\section{Centres of energy of a spinning body and Frenkel's helical motion}

\subsection{Premises and conventions}

The metric is $\eta_{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$, with $x^0=ct$ and $\varepsilon^{123}=+1$. Greek indices run from 0 to 3, Latin indices from 1 to 3, and repeated indices are summed. An isolated classical body in flat spacetime is described by a symmetric energy-momentum tensor with
\begin{equation}
\partial_\nu T^{\mu\nu}=0 ,\qquad T^{\mu\nu}=T^{\nu\mu}.
\label{eq:cons}
\end{equation}
The tensor vanishes outside a world tube that has a bounded intersection with every spacelike hyperplane. The total momentum and the total angular momentum about the coordinate origin are
\begin{equation}
P^\mu=\frac1c\int T^{\mu0}\,d^3x,\qquad
J^{\mu\nu}=\frac1c\int\left(x^\mu T^{\nu0}-x^\nu T^{\mu0}\right)d^3x .
\label{eq:PJ}
\end{equation}
The momentum is assumed timelike and future-directed, with $P^\mu P_\mu=m^2c^2$ and $m>0$.

Both quantities are conserved. For $P^\mu$ this follows from the first relation in \eqref{eq:cons}. For $J^{\mu\nu}$ the required divergence is
\begin{equation}
\partial_\lambda\left(x^\mu T^{\nu\lambda}-x^\nu T^{\mu\lambda}\right)
=T^{\nu\mu}-T^{\mu\nu}=0 .
\end{equation}
Gauss's theorem, applied between two spacelike hyperplanes, has no contribution from outside the world tube. The integrals therefore have the same value on every spacelike hyperplane. In particular, observers in relative motion, who integrate over different hyperplanes, obtain components of the same objects: under Lorentz transformations $P^\mu$ is a four-vector and $J^{\mu\nu}$ an antisymmetric tensor.

\subsection{The centre of energy as a tensor condition}

In a given inertial frame the centre of energy at time $x^0/c$ is
\begin{equation}
X^i=\frac{\int x^iT^{00}\,d^3x}{\int T^{00}\,d^3x}
=\frac{1}{cP^0}\int x^iT^{00}\,d^3x .
\end{equation}
Setting $\mu=i$, $\nu=0$ in \eqref{eq:PJ} gives
\begin{equation}
J^{i0}=X^iP^0-x^0P^i .
\label{eq:Ji0}
\end{equation}
For an arbitrary event $z^\mu$, define the angular momentum about that event,
\begin{equation}
S^{\mu\nu}(z)=J^{\mu\nu}-z^\mu P^\nu+z^\nu P^\mu .
\label{eq:Sz}
\end{equation}
Evaluating \eqref{eq:Ji0} at $x^0=z^0$ and inserting it here, the terms with $z^0P^i$ cancel, and
\begin{equation}
S^{i0}(z)=\left(X^i-z^i\right)P^0 .
\end{equation}
Since $P^0>0$, the event $z$ lies at the centre of energy of this frame exactly when $S^{i0}(z)=0$. An observer at rest in the frame has four-velocity components $w_\nu=(c,0,0,0)$, so the condition is $S^{\mu\nu}(z)w_\nu=0$; its component $\mu=0$ holds by antisymmetry. As a tensor equation it can be evaluated in any frame:
\begin{equation}
z\ \text{is a centre of energy for observer } w
\quad\Longleftrightarrow\quad S^{\mu\nu}(z)\,w_\nu=0 .
\label{eq:cent}
\end{equation}

\subsection{The rest frame}

In the rest frame of the body, defined by $P^\mu=(mc,\mathbf 0)$, equation \eqref{eq:Ji0} becomes $J^{i0}=mc\,X^i$. Hence the rest-frame centre of energy is at rest. Let it be the spatial origin. Then
\begin{equation}
J^{i0}=0,\qquad J^{ij}=\varepsilon^{ijk}S_k ,
\end{equation}
where $\mathbf S$ is the rest spin, assumed nonzero, with magnitude $S$. Because $P^i=0$, definition \eqref{eq:Sz} gives, for any event with spatial position $\mathbf z$,
\begin{equation}
S^{ij}(z)=\varepsilon^{ijk}S_k,\qquad S^{i0}(z)=-mc\,z^i .
\label{eq:Srest}
\end{equation}

\subsection{M{\o}ller's shift}

Let an observer see the body move with velocity $\mathbf v$, and let the axes of the two frames be related by a pure boost. In the rest frame the observer then moves with velocity $-\mathbf v$, and
\begin{equation}
w^\mu=\gamma(c,-\mathbf v),\qquad w_\mu=\gamma(c,\mathbf v),\qquad
\gamma=\left(1-v^2/c^2\right)^{-1/2}.
\end{equation}
With \eqref{eq:Srest}, the spatial part of condition \eqref{eq:cent} reads
\begin{equation}
0=S^{i0}w_0+S^{ij}w_j
=\gamma\left[-mc^2z^i+(\mathbf v\times\mathbf S)^i\right].
\end{equation}
Its solution is
\begin{equation}
\boxed{\;\mathbf z=\frac{\mathbf v\times\mathbf S}{mc^2}\;}
\label{eq:moller}
\end{equation}
The time component, $S^{0i}w_i=\gamma mc\,\mathbf z\cdot\mathbf v=0$, is also satisfied. The coordinate $z^0$ is free, so the centre of energy selected by this observer is a world line at rest in the rest frame of the body.

The displacement has the same value in the observer's frame. Two events at equal rest-frame time $t$, one at the origin and one at $\mathbf z$, have observer times $t'=\gamma(t+\mathbf v\cdot\mathbf r/c^2)$, where $\mathbf r$ is the respective position. These times agree because $\mathbf v\cdot\mathbf z=0$, and the boost leaves lengths perpendicular to $\mathbf v$ unchanged.

A direct transformation confirms the sign. For $\mathbf v$ along the first axis,
\begin{equation}
J'^{20}=\gamma\left(J^{20}+\frac vc J^{21}\right)=-\gamma\frac vc S_3,
\qquad P'^0=\gamma mc,\qquad P'^2=0 .
\end{equation}
Equation \eqref{eq:Ji0} in the observer's frame then gives $X'^2=J'^{20}/P'^0=-vS_3/(mc^2)$, which is the second component of \eqref{eq:moller}.

\subsection{An explicit body: a ring of free particles}

The factor in \eqref{eq:moller} can be followed through an elementary average. Take a continuum of equal noninteracting particles, distributed uniformly in the angle $\phi$. At $t=0$ they have positions $a(\cos\phi,\sin\phi,0)$ and velocities $q(-\sin\phi,\cos\phi,0)$, with $0<q<c$. Each has energy $\epsilon$ in this frame. Their total momentum vanishes, their centre of energy is the origin, and $\mathbf S=maq\,\hat{\mathbf e}_3$, where $mc^2$ is the total energy.

An observer who sees the ring move with velocity $v\hat{\mathbf e}_1$ collects the events at $t'=0$, for which $t=-vx/c^2$. On the path of a particle, $x=a\cos\phi-qt\sin\phi$. Solving for $t$ gives
\begin{equation}
t=-\frac{va\cos\phi}{c^2D},\qquad D=1-\frac{vq}{c^2}\sin\phi .
\end{equation}
The transverse coordinate and the transformed energy are therefore
\begin{equation}
y'=a\sin\phi-\frac{vqa}{c^2}\frac{\cos^2\phi}{D},\qquad
\epsilon'=\gamma\epsilon D .
\end{equation}
Averaging over $\phi$ yields
\begin{equation}
\frac{\langle y'\epsilon'\rangle}{\langle\epsilon'\rangle}
=-\frac{vqa}{c^2}\left(\langle\sin^2\phi\rangle+\langle\cos^2\phi\rangle\right)
=-\frac{vqa}{c^2}=-\frac{vS}{mc^2}.
\label{eq:ring}
\end{equation}
Half of the shift comes from the unequal energies and half from the changed simultaneity. Their sum is the shift \eqref{eq:moller}.

\subsection{The disc of centres}

By \eqref{eq:moller}, every centre of energy lies in the plane through the origin perpendicular to $\mathbf S$. Its distance from the origin obeys
\begin{equation}
|\mathbf z|\le\frac{vS}{mc^2}<R,\qquad R=\frac{S}{mc}.
\label{eq:R}
\end{equation}
Conversely, let $\boldsymbol\rho$ be any vector with $\boldsymbol\rho\cdot\mathbf S=0$ and $\rho<R$. Choose
\begin{equation}
\mathbf v=\frac{mc^2}{S^2}\,\mathbf S\times\boldsymbol\rho,\qquad
v=\frac{mc^2\rho}{S}=c\,\frac{\rho}{R}<c .
\end{equation}
This velocity is admissible, and
\begin{equation}
\frac{\mathbf v\times\mathbf S}{mc^2}
=\frac{(\mathbf S\times\boldsymbol\rho)\times\mathbf S}{S^2}
=\frac{S^2\boldsymbol\rho-(\mathbf S\cdot\boldsymbol\rho)\mathbf S}{S^2}
=\boldsymbol\rho .
\end{equation}
The centres of energy of all inertial observers thus fill the open disc of radius $R=S/(mc)$ perpendicular to the rest spin.

A lower bound on the size of the body follows under one further premise, namely that the energy density is nonnegative in every inertial frame. Suppose that in the rest frame the body stays inside the ball $|\mathbf r|\le a$. The corresponding spacetime tube is convex, and so is its intersection with any hyperplane of simultaneity. A centre of energy is an average over that intersection with nonnegative weights, hence it also satisfies $|\mathbf z|\le a$. Since the centres come arbitrarily close to the distance $R$, it follows that $a\ge S/(mc)$.

\subsection{Frenkel's condition}

Now let $z^\mu(\tau)$ be a timelike world line with proper time $\tau$ and four-velocity $u^\mu=dz^\mu/d\tau$, where $u^\mu u_\mu=c^2$. Frenkel's condition is
\begin{equation}
S^{\mu\nu}(z)\,u_\nu=0 .
\label{eq:frenkel}
\end{equation}
For a free body $P^\mu$ and $J^{\mu\nu}$ are constant, so differentiating \eqref{eq:Sz} gives the equations of motion
\begin{equation}
\frac{dP^\mu}{d\tau}=0,\qquad
\frac{dS^{\mu\nu}}{d\tau}=P^\mu u^\nu-u^\mu P^\nu .
\end{equation}
They are solved by \eqref{eq:Sz} with constant $P^\mu$ and $J^{\mu\nu}$ for any world line. The world line itself is determined by \eqref{eq:frenkel}.

Comparison with \eqref{eq:cent} shows what the condition demands: at each instant the point is a centre of energy for the observer who moves along with it. In the rest frame of the body, $u^\mu=\gamma(c,\dot{\mathbf z})$, where the dot denotes $d/dt$. This is the observer's four-velocity of the previous subsections with $\mathbf v=-\dot{\mathbf z}$. Equation \eqref{eq:moller} becomes
\begin{equation}
\mathbf z=-\frac{\dot{\mathbf z}\times\mathbf S}{mc^2}
=\frac{\mathbf S\times\dot{\mathbf z}}{mc^2}.
\label{eq:zdot}
\end{equation}
Scalar multiplication by $\mathbf S$ gives $\mathbf S\cdot\mathbf z=0$ at all times, hence also $\mathbf S\cdot\dot{\mathbf z}=0$. Taking the vector product of \eqref{eq:zdot} with $\mathbf S$ from the right then gives
\begin{equation}
\mathbf z\times\mathbf S
=\frac{S^2\dot{\mathbf z}-(\mathbf S\cdot\dot{\mathbf z})\mathbf S}{mc^2}
=\frac{S^2}{mc^2}\dot{\mathbf z}.
\end{equation}
With $\mathbf n=\mathbf S/S$ this is
\begin{equation}
\dot{\mathbf z}=-\Omega\,\mathbf n\times\mathbf z,\qquad
\boxed{\;\Omega=\frac{mc^2}{S}\;}
\label{eq:omega}
\end{equation}
Choose $\mathbf e_1$ along $\mathbf z(0)$ and let $(\mathbf e_1,\mathbf e_2,\mathbf n)$ be right-handed. The unique solution of this linear equation with $|\mathbf z(0)|=\rho$ is
\begin{equation}
\mathbf z(t)=\rho\left(\mathbf e_1\cos\Omega t-\mathbf e_2\sin\Omega t\right).
\label{eq:circle}
\end{equation}
Substitution into \eqref{eq:zdot} confirms it. The world line is timelike when $\rho\Omega<c$, that is, when $\rho<R$. For $\rho=0$ the point is at rest. For $0<\rho<R$ it circles in the disc of centres, in the sense opposite to the spin, with an angular frequency $\Omega$ that does not depend on $\rho$. The body's total momentum is zero throughout; the motion is that of the representative point.

\subsection{Proper frequency and helix}

The speed on the circle is constant, $v=\rho\Omega=c\rho/R$, so $d\tau=dt/\gamma$. The phase advances per unit proper time by
\begin{equation}
\omega_\tau=\gamma\Omega=\frac{\gamma mc^2}{S}.
\label{eq:proper}
\end{equation}
This can be expressed through the spin about the moving point. From \eqref{eq:Srest},
\begin{equation}
S_{\mathrm F}^2\equiv\frac12S^{\mu\nu}S_{\mu\nu}
=S^2-m^2c^2\rho^2
=S^2\left(1-\frac{v^2}{c^2}\right)=\frac{S^2}{\gamma^2}.
\label{eq:SF}
\end{equation}
In the comoving frame the components $S^{i0}$ vanish by \eqref{eq:frenkel}, so $S_{\mathrm F}$ is the magnitude of the spin in that frame. Therefore
\begin{equation}
\omega_\tau=\frac{mc^2}{S_{\mathrm F}} .
\label{eq:properSF}
\end{equation}
The two frequencies must be paired with their spins: $mc^2/S$ with the rest spin $S$ refers to the time of the zero-momentum frame, whereas $mc^2/S_{\mathrm F}$ with the Frenkel spin refers to the proper time of the circling point.

How far do the proper frequency and the Frenkel spin depart from their rest-frame counterparts as the circle widens? The plot shows $\omega_\tau/\Omega$ and $S_{\mathrm F}/S$ against $\rho/R=v/c$, with $m$ and $S$ held fixed. Both ratios start at 1 in the centre of the disc; towards its edge the proper frequency rises ever more steeply while the Frenkel spin falls, and $\Omega$ itself stays the same for every radius.

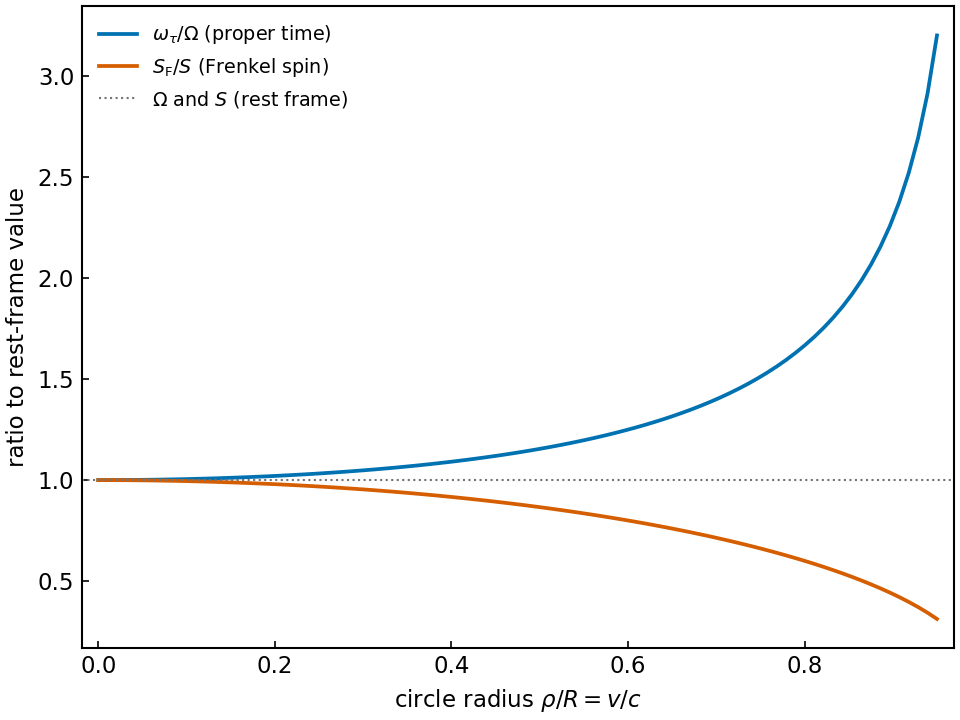

In a frame where the body moves with velocity $V\mathbf n$, let $\gamma_V=(1-V^2/c^2)^{-1/2}$. Since $\mathbf n\cdot\mathbf z=0$, the boost gives $t'=\gamma_Vt$ and the longitudinal coordinate $z'_\parallel=\gamma_VVt=Vt'$, while the transverse coordinates are unchanged. Hence
\begin{equation}
\mathbf z'(t')=\rho\left[\mathbf e_1\cos\frac{\Omega t'}{\gamma_V}
-\mathbf e_2\sin\frac{\Omega t'}{\gamma_V}\right]+Vt'\,\mathbf n .
\label{eq:helix}
\end{equation}
For $V\neq0$ and $0<\rho<R$ this is a circular helix of radius $\rho$ and pitch $2\pi\gamma_V|V|/\Omega$. Frenkel's condition thus admits a family of free helical motions for the same $P^\mu$ and $J^{\mu\nu}$, labelled by radius and initial phase.

\subsection{Numerical illustration: proton and muon masses}

Consider two classical model bodies. The first has the proton mass $m_p$. The second represents a muon and has an assumed mass of 207 electron masses. Both are assigned an assumed rest spin of 0.5 $\hbar$, that is, $S=\hbar/2$. Equations \eqref{eq:R} and \eqref{eq:omega} then give
\begin{equation}
R=\frac{\hbar}{2mc},\qquad \Omega=\frac{2mc^2}{\hbar},\qquad R\,\Omega=c .
\end{equation}
At equal spin the disc radius scales as $1/m$ and the frequency as $m$.

Let each body be seen moving perpendicular to its spin with $v/c$ equal to 0.6, for which $\gamma$ is 1.25. The M{\o}ller shift is $vS/(mc^2)=(v/c)R$. The same length is the radius of the Frenkel circle traversed with speed $v$ in the rest frame of the body, and \eqref{eq:proper} gives its proper frequency.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Proton mass & Model muon \\
\hline
Disc radius $R$ (m) & 1.05 × 10⁻¹⁶ & 9.33 × 10⁻¹⁶ \\
Shift, or circle radius (m) & 6.31 × 10⁻¹⁷ & 5.60 × 10⁻¹⁶ \\
$\Omega$ (rad s$^{-1}$) & 2.85 × 10²⁴ & 3.21 × 10²³ \\
$\gamma\Omega$ (rad s$^{-1}$) & 3.56 × 10²⁴ & 4.02 × 10²³ \\
\hline
\end{tabular}
\end{center}

The mass ratio of the two bodies is 8.87. The lighter body has the larger disc and the lower frequency, each by this factor. On both circles the Frenkel spin is 0.400 $\hbar$, in accordance with \eqref{eq:SF}, and $mc^2/S_{\mathrm F}$ reproduces the last row of the table.